# Two time constants when H atoms meet a D-covered surface

**Student:** I have a silicon surface covered with D, and I shine H atoms on it. One kind of atom arrives at one flux. Why should there be two time constants?

**Lecturer:** Because two questions can be asked of each site: is it filled, and does it still hold its original D? We need premises first.

- Each site holds one atom, H or D, or is empty. Higher hydrides are excluded.
- H atoms strike each site at random with a constant mean rate $\phi$. If $J$ is the flux per area and $N_s$ the site density, then $\phi=J/N_s$.
- An atom that strikes a filled site removes the adsorbed atom with probability $p$. The two leave as a molecule and the site is empty. Otherwise the incoming atom returns to the gas.
- An atom that strikes an empty site sticks with probability $s$, and otherwise returns to the gas.
- Both $p$ and $s$ are positive, and $p$ is the same for adsorbed H and D. Thermal desorption is absent. The last two premises will be relaxed later.

Coverages $\theta_D$, $\theta_H$ and $\theta=\theta_D+\theta_H$ are fractions of all sites.

## Problem 1: the total coverage

**Lecturer:** Find $\theta(t)$ for a starting coverage $\theta_0$.

### Solution

**Student:** Filled sites are lost at the rate $p\phi\theta$. Empty sites are filled at the rate $s\phi(1-\theta)$. So

$$\frac{d\theta}{dt}=s\phi(1-\theta)-p\phi\theta=s\phi-(s+p)\phi\,\theta .$$

The right side vanishes at

$$\theta_\infty=\frac{s}{s+p}.$$

**Lecturer:** Now subtract the steady value. With $w=\theta-\theta_\infty$ the equation becomes $dw/dt=-(s+p)\phi\,w$, hence

$$\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)\,e^{-(s+p)\phi t}.$$

**Student:** I object to the sum. Filling and emptying oppose each other. Shouldn't the rate be $s-p$?

**Lecturer:** They oppose each other in the net flow, but they cooperate in removing a deviation. Raise $\theta$ a little above $\theta_\infty$. There are more filled sites to empty, which contributes $p$, and fewer empty sites to fill, which contributes $s$. Both changes push $\theta$ back.

**Student:** Then take $s+p>1$. The coverage would relax faster than atoms arrive!

**Lecturer:** The two probabilities belong to different kinds of site, so their sum may exceed 1. The rate of successful events per site is

$$\phi\,[\,s(1-\theta)+p\theta\,].$$

The bracket is a weighted average of $s$ and $p$, so it cannot exceed 1. The quantity $(s+p)\phi$ counts no events. It is the relative rate at which a deviation shrinks.

**Student:** Does the equation need well-mixed adsorbates?

**Lecturer:** No. Each site changes its state independently of its neighbours. The equation holds for the probability that one site is filled, and averaging over sites gives the coverage.

## Problem 2: the preadsorbed D

**Lecturer:** Let every site hold D at $t=0$. Find $\theta_D(t)$ and compare its decay with that of the total coverage.

### Solution

**Student:** The surface forgets its starting coverage at the rate $(s+p)\phi$. I'd say it forgets its D at that rate too.

**Lecturer:** Write down the events that change the number of D atoms.

**Student:** Abstraction removes D. Sticking adds H, because the gas contains no D. So sticking doesn't appear at all:

$$\frac{d\theta_D}{dt}=-p\phi\,\theta_D,\qquad \theta_D(t)=e^{-p\phi t}.$$

**Lecturer:** The two time constants are therefore

$$\tau_D=\frac{1}{p\phi},\qquad \tau_\theta=\frac{1}{(s+p)\phi},\qquad \frac{\tau_D}{\tau_\theta}=1+\frac{s}{p}.$$

Since $s>0$, the D decay is the slower one. Sticking repairs a deficit of filled sites, but it cannot remove a D atom.

**Student:** Suppose I start with D at exactly the coverage $\theta_\infty$. Then nothing happens?

**Lecturer:** The total stays constant, by Problem 1 with $\theta_0=\theta_\infty$. The D equation is linear, so $\theta_D=\theta_\infty e^{-p\phi t}$. Exchange goes on beneath a constant total, and the fast exponential has zero amplitude.

## Problem 3: the arrival of H

**Lecturer:** Return to a full D layer. Find $\theta_H(t)$, its early behaviour, and the time at which H accumulates fastest.

### Solution

**Student:** I subtract the two results. With $\theta_0=1$ the amplitude of the fast term is $1-\theta_\infty=p/(s+p)$, so

$$\theta_H(t)=\frac{s}{s+p}+\frac{p}{s+p}\,e^{-(s+p)\phi t}-e^{-p\phi t}.$$

At $t=0$ this is zero, as it should be.

**Lecturer:** Differentiate it.

**Student:**

$$\frac{d\theta_H}{dt}=p\phi\left[e^{-p\phi t}-e^{-(s+p)\phi t}\right].$$

It is positive for every $t>0$, so H rises steadily. But the slope is zero at the start, although the H flux is already on. That looks wrong.

**Lecturer:** A full layer has no empty site on which H could stick. One H atom must first remove a D atom, and a second H atom must then stick. Two successful strikes give a quadratic onset. The second derivative at $t=0$ is $ps\phi^2$, so to leading order

$$\theta_H\simeq \tfrac12\,p\,s\,(\phi t)^2 .$$

**Student:** For the fastest accumulation I set the second derivative to zero:

$$(s+p)\,e^{-(s+p)\phi t}=p\,e^{-p\phi t}
\quad\Longrightarrow\quad
t_m=\frac{1}{s\phi}\ln\!\left(1+\frac{s}{p}\right).$$

**Lecturer:** It is a maximum of the slope, because the slope is zero at $t=0$, positive afterwards, and tends to zero at long times, with this single stationary point between.

## Problem 4: separating the two motions

**Student:** My $\theta_H$ contains both exponentials. Which one is "the" exchange time?

**Lecturer:** Find the combinations of coverages that decay with one exponential each. Then find which product rates reveal them.

### Solution

**Lecturer:** Use the deviations from the final state, $x_D=\theta_D$ and $x_H=\theta_H-\theta_\infty$. The rate equations become

$$\frac{d}{dt}\begin{pmatrix}x_D\\x_H\end{pmatrix}
=\phi\begin{pmatrix}-p&0\\-s&-(s+p)\end{pmatrix}
\begin{pmatrix}x_D\\x_H\end{pmatrix}.$$

The matrix is triangular, so its eigenvalues are $-p$ and $-(s+p)$.

**Student:** For $-p$ I find the vector $(1,-1)$. For $-(s+p)$ I find $(0,1)$.

**Lecturer:** The first vector replaces H by D at fixed total coverage. It is the exchange mode, and it decays at the rate $p\phi$. The second changes the number of filled sites without touching D. It is the filling mode, and it decays at the rate $(s+p)\phi$. The full D layer starts as

$$\begin{pmatrix}1\\-\theta_\infty\end{pmatrix}
=\begin{pmatrix}1\\-1\end{pmatrix}
+\frac{p}{s+p}\begin{pmatrix}0\\1\end{pmatrix},$$

which reproduces the amplitudes in Problem 3.

**Student:** And the gas that leaves?

**Lecturer:** Abstraction of D by H makes HD, and abstraction of H makes H$_2$. Per site, their rates are

$$r_{HD}=p\phi\,\theta_D,\qquad r_{H_2}=p\phi\,\theta_H,\qquad r_{HD}+r_{H_2}=p\phi\,\theta .$$

The HD rate decays with $\tau_D$ alone. The summed rate relaxes with $\tau_\theta$ alone, towards a constant. Integrating $r_{HD}$ over all times gives 1: each initial D atom leaves once, as HD.

**Student:** To get probabilities from the two decay rates I still need the flux, and I don't trust my flux gauge.

**Lecturer:** Then form ratios. Call the decay rates $k_D=p\phi$ and $k_\theta=(s+p)\phi$. The flux cancels in

$$\frac{s}{p}=\frac{k_\theta}{k_D}-1,\qquad
\frac{k_D}{k_\theta}=\frac{p}{s+p}=1-\theta_\infty .$$

The second relation is a check on the model: the ratio of the two rates must equal the fraction of sites left empty in the steady state.

## Problem 5: an isotope effect

**Student:** You gave H and D the same $p$. What if I refuse?

**Lecturer:** Let the abstraction probabilities be $p_D$ for adsorbed D and $p_H$ for adsorbed H. Find out which statements survive, for $p_D\ne s+p_H$.

### Solution

**Student:** The D equation contains abstraction of D alone, so $\theta_D=e^{-p_D\phi t}$. For the total I get

$$\frac{d\theta}{dt}=\phi\left[s(1-\theta)-p_H(\theta-\theta_D)-p_D\theta_D\right].$$

Now $\theta_D$ no longer drops out.

**Lecturer:** So the total is driven by the decaying D. Try a constant plus the two exponentials:

$$\theta=\frac{s}{s+p_H}+A\,e^{-p_D\phi t}+B\,e^{-(s+p_H)\phi t}.$$

Comparing the terms in $e^{-p_D\phi t}$ gives $-p_DA=-(s+p_H)A+p_H-p_D$, and the start $\theta=1$ fixes $B$:

$$A=\frac{p_H-p_D}{s+p_H-p_D},\qquad B=\frac{p_H}{s+p_H}-A .$$

**Student:** So equal probabilities give $A=0$, and the total returns to one exponential.

**Lecturer:** Yes. With unequal probabilities the total acquires a term with the D time constant. The D decay remains the slower one as long as $p_D<s+p_H$. From here on we set $p_D=p_H=p$ again.

## Problem 6: a warm surface

**Student:** My sample is at 600 K. You switched off desorption by decree.

**Lecturer:** Then switch it on. Assume that each adsorbed atom, H or D, is also lost thermally at the rate $k_d=\nu\,e^{-E_d/k_BT}$, with first-order kinetics. Find the new rates, and a criterion for dropping $k_d$.

### Solution

**Student:** Every filled site now empties at the rate $p\phi+k_d$ instead of $p\phi$. I replace one by the other everywhere:

$$k_D=p\phi+k_d,\qquad k_\theta=(s+p)\phi+k_d,\qquad
\theta_\infty=\frac{s\phi}{(s+p)\phi+k_d}.$$

**Lecturer:** The relative increase of the D decay rate is

$$\epsilon=\frac{k_d}{p\phi}.$$

The relative increase of $k_\theta$ is $k_d/[(s+p)\phi]$, which is smaller than $\epsilon$. The relative decrease of $\theta_\infty$ is smaller still. So $\epsilon$ bounds all three changes.

**Student:** Then a weaker beam makes desorption matter more, at the same temperature.

**Lecturer:** It does, since $\epsilon$ varies as $1/\phi$. Thermal loss of D equals abstraction when $k_d=p\phi$. For $\nu>p\phi$, and with $p$, $\nu$ and $E_d$ independent of temperature, that happens at

$$T^*=\frac{E_d}{k_B\ln[\nu/(p\phi)]}.$$

## Problem 7: H atoms on D-covered Si(100)

**Lecturer:** Now apply the chain. A model Si(100) surface at 600 K starts with D on every site. The H-atom flux is 10¹³ cm$^{-2}$ s$^{-1}$. The model uses these assumed parameters:

- site density $N_s$ = 7 × 10¹⁴ cm$^{-2}$,
- abstraction probability $p$ = 0.3,
- sticking probability $s$ = 0.8,
- desorption prefactor $\nu$ = 10¹⁵ s$^{-1}$,
- desorption energy $E_d$ = 2.5 eV.

First decide whether desorption may be dropped. Then find both time constants, the steady coverage and the composition at 60, 240 and 960 s. How long must the beam run to leave a fraction 0.01 of the initial D?

### Solution

**Student:** The flux per site is $\phi=J/N_s$ = 0.0143 s$^{-1}$. Abstraction removes D at $p\phi$ = 0.00429 s$^{-1}$. The desorption rate is $k_d$ = 1.00 × 10⁻⁶ s$^{-1}$. Their ratio is $\epsilon$ = 2.34 × 10⁻⁴.

**Lecturer:** That is below one thousandth, so by Problem 6 dropping $k_d$ changes neither rate, nor the steady coverage, by as much as one part in a thousand. For these parameters the two losses of D become equal at $T^*$ = 725 K, above the temperature of the sample.

**Student:** Without $k_d$ the time constants are

$$\tau_\theta=\frac{1}{(s+p)\phi},\qquad \tau_D=\frac{1}{p\phi},$$

which gives $\tau_\theta$ = 63.6 s and $\tau_D$ = 233 s. The steady coverage is $\theta_\infty$ = 0.727.

**Lecturer:** Check it with the flux-free relation of Problem 4.

**Student:** The ratio $\tau_\theta/\tau_D$ is 0.273, and the empty fraction $1-\theta_\infty$ is 0.273. They agree. The compositions follow from Problems 1 to 3:

| Time (s) | $\theta_D$ | $\theta_H$ | $\theta$ | Empty |
|---|---|---|---|---|
| 60 | 0.773 | 0.060 | 0.834 | 0.166 |
| 240 | 0.358 | 0.376 | 0.734 | 0.266 |
| 960 | 0.016 | 0.711 | 0.727 | 0.273 |

**Lecturer:** Look at the middle row. The total lies 0.0063 above its steady value, while 0.358 of the sites still hold D. A settled total coverage is no evidence of completed exchange.

The plot below shows the three coverages against time for the initially full D layer, with $J$ = 10¹³ cm$^{-2}$ s$^{-1}$, $N_s$ = 7 × 10¹⁴ cm$^{-2}$, $p$ = 0.3 and $s$ = 0.8, and with desorption dropped. The total levels off near $\theta_\infty$ while $\theta_D$ is still falling and $\theta_H$ is still rising to replace it.

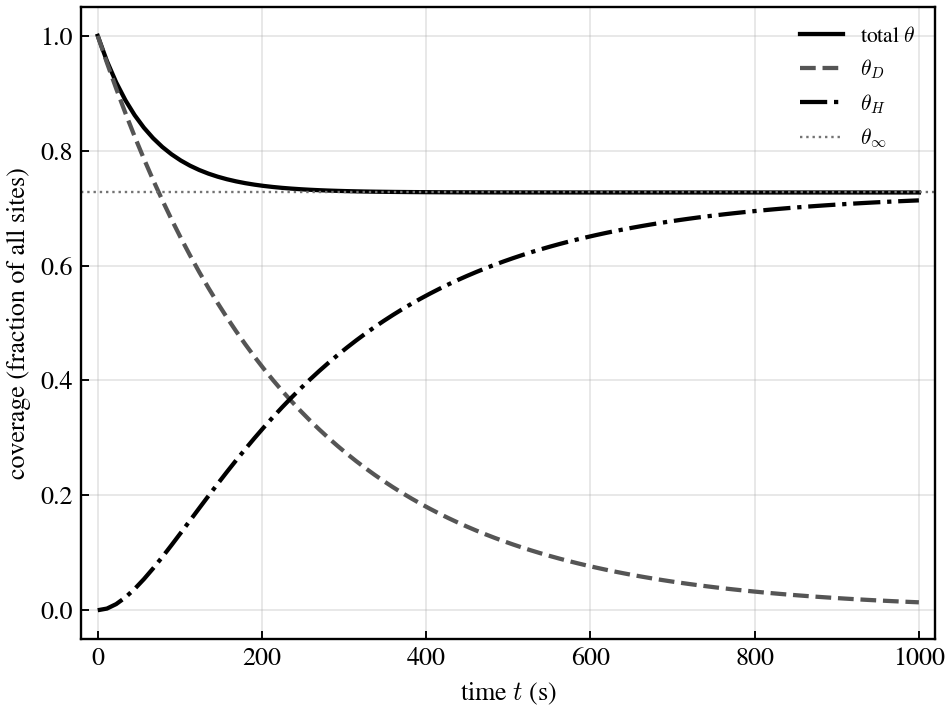

**Student:** When does H accumulate fastest?

**Lecturer:** At $t_m=\ln(1+s/p)/(s\phi)$, which is 114 s.

**Student:** For the beam time I set $e^{-p\phi t}=f$, with $f$ = 0.01:

$$t_f=\frac{\ln(1/f)}{p\phi}.$$

That is 1070 s. If I had used the time constant of the total coverage, I'd have stopped at 293 s.

**Lecturer:** And how much D would have remained then?

**Student:** At that time $\phi t=\ln(1/f)/(s+p)$, so $\theta_D=f^{\,p/(s+p)}$, which is 0.285. I concede the second time constant.

**Lecturer:** For this model the result reads: filled sites settle at $s/(s+p)$ with the rate $(s+p)\phi$, and the original D disappears as $e^{-p\phi t}$. The first clock counts both filling and emptying. The second counts emptying alone.